A wrong sign for the susceptibility of an imbalanced Fermi gas

The attempt below is wrong: it takes a sign found at second order in the interaction as final, although the Cooper channel reverses it.

Premises

Take a uniform three-dimensional gas of fermions with two spin states, unpaired and at zero temperature. It has density n = k_F³/(3π²), Fermi energy E_F and Fermi velocity v. A contact repulsion of scattering length a gives the coupling u = 2k_Fa/π, with u < 1/2. A small positive imbalance P = (n↑ − n↓)/n splits the Fermi levels by Δ = 4E_FP/3, which replaces the Zeeman splitting 2μ_BH.

The model keeps the s-wave Cooper (particle–particle) ladder to leading logarithms: u is treated as small, L = ln(1/P) as large, and constants beside L are dropped.

Write the energy per particle, in units of E_F, as

e = c₀ + c₂P² + BP⁴/81,

with c₀ and c₂ independent of P. The kinetic energy (3/10)[(1 + P)^(5/3) + (1 − P)^(5/3)] gives B = 1, and the first-order energy u(1 − P²)/3 adds nothing to B. The differential susceptibility χ obeys χ₀/χ = (3/2) d²e/dP², where χ₀ is the free value at P = 0. To leading logarithms,

χ₀/χ(P) − χ₀/χ(0) = (2/9)BP².  (1)

With χ positive, a negative B therefore means χ(P) > χ(0).

The ladder contributes the energy density

ε = [1/(2π³ħ³v³)] ∫dΩ ∫dQ Q² ln(1 + uK),
K = −Re⟨ln[(Ω + iΔ + iQx)/E_F]⟩.  (2)

Here Ω/ħ > 0 is the imaginary frequency of a pair and Q/v is the magnitude of its total momentum. K is the pair bubble at energies well below E_F, divided by the density of states per spin. The brackets average over the direction cosine x from −1 to 1.

The wrong attempt

Step 1. For Ω > Δ expand K = K₀ + K₂Δ² + K₄Δ⁴ + …. With ρ² = Ω² + Q²,

K₀ = ln(E_F/ρ) + 1 − (Ω/Q) arctan(Q/Ω),
K₂ = −1/(2ρ²),
K₄ = (3Ω² − Q²)/(12ρ⁶).

Step 2. Integrate over Q from 0 to ∞ by substituting Q = Ω tan φ:

∫Q²K₄ dQ = 0,
∫Q²(K₂² + 2K₀K₄) dQ = (π/12)/Ω.  (3)

Predict: what will the integral over Ω produce?

Step 3. It produces L, as ∫dΩ/Ω between Δ and E_F. The second-order term −u²K²/2 in (2) thus contributes −u²Δ⁴L/(48π²ħ³v³). Dividing by nE_F and using ħvk_F = 2E_F gives

B = 1 − 2u²L.  (4)

By (1), the non-analytic part of the susceptibility is positive: δχ/χ₀ = (4/9)u²P²L, or u²(μ_BH/E_F)² ln[E_F/(μ_BH)] in terms of a field.

Step 4. Higher orders carry more powers of u, so the sign of (4) is final. B turns negative once L exceeds L* = 1/(2u²).

Wrong answer: however weak the repulsion, χ(P) exceeds χ(0) for every P below P* = exp(−L*).

The symptom

Predict: at L = L*, does the third-order term become less important as u decreases?

Put ℓ = ln(E_F/Ω), so that K₀ − ℓ depends on Q/Ω alone. The third-order term u³K³/3 has the Δ⁴ coefficient u³(K₀²K₄ + K₀K₂²). By (3), its ℓ² part integrates to zero and its part linear in ℓ gives (π/12)u³ℓ/Ω. Integrating over Ω,

B = 1 − 2u²L + 2u³L² + ….

The third-order term is uL times the second-order term in magnitude. At L* this ratio is 1/(2u), which exceeds one and grows as the repulsion weakens. The discarded term outweighs the one that set the sign.

The faulty line

Predict: which step has to go?

Step 4. The ladder expands in uL, so (4) requires uL ≪ 1. Its zero lies outside that range.

The mended derivation

Factor the large logarithm out before expanding:

1 + uK = (1 + uℓ)[1 + w(K − ℓ)],  w = u/(1 + uℓ).

The first factor does not depend on Δ, and the running coupling w is at most u for ℓ ≥ 0. Expand the logarithm of the second factor in w.

Predict: which integrals must be redone?

None. The Δ⁴ term of first order in w vanishes by the first integral in (3). That same integral shows that subtracting ℓ from K₀ leaves the second unchanged. Hence u²L is replaced by the integral of w² over ℓ from 0 to L:

B = 1 − 2u²L/(1 + uL).  (5)

Expanding (5) recovers both the second-order and the third-order term. The non-analytic part of χ stays positive, but its coefficient of P² saturates, because u²L/(1 + uL) approaches u from below as L grows. Thus B > 1 − 2u > 0. Within the ladder model χ(P) lies below χ(0), and for P < P* the second-order sign of this difference is reversed.

The size of the error

Take a model ⁶Li gas with n = 4 × 10¹² cm⁻³ and an assumed scattering length of 100 nm. Then u = 0.313, and the attempt puts the sign change at P* = 0.0060.

Predict: what do (4) and (5) give at P = 0.001, below P*?

Here L = 6.91 and uL = 2.16. Equation (4) gives B = −0.35, whereas (5) gives B = 0.57. The attempt overstates the model's non-analytic term by the factor 1 + uL = 3.16. For the change (1) in inverse susceptibility it gives −7.8 × 10⁻⁸ instead of 1.3 × 10⁻⁷, so it has χ above χ(0) where the ladder puts it below.

The coefficient B, whose sign is that of the change (1), is plotted against P on a logarithmic axis at fixed u = 0.313. As P decreases, the second-order result (4) falls along a straight line and crosses zero at P* = 0.0060. The ladder result (5) flattens instead and stays above its limit 1 − 2u = 0.37, so it never changes sign.

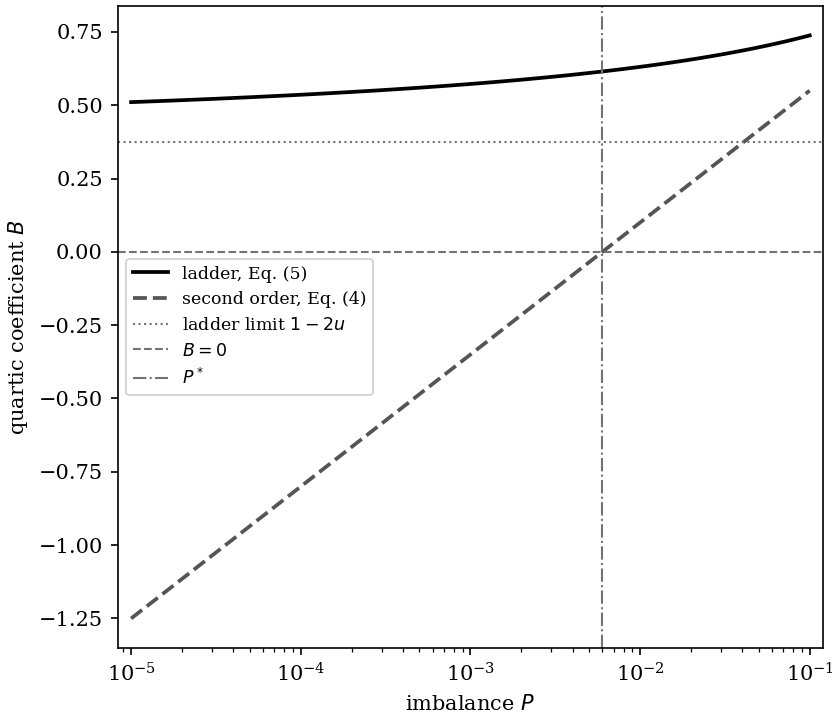

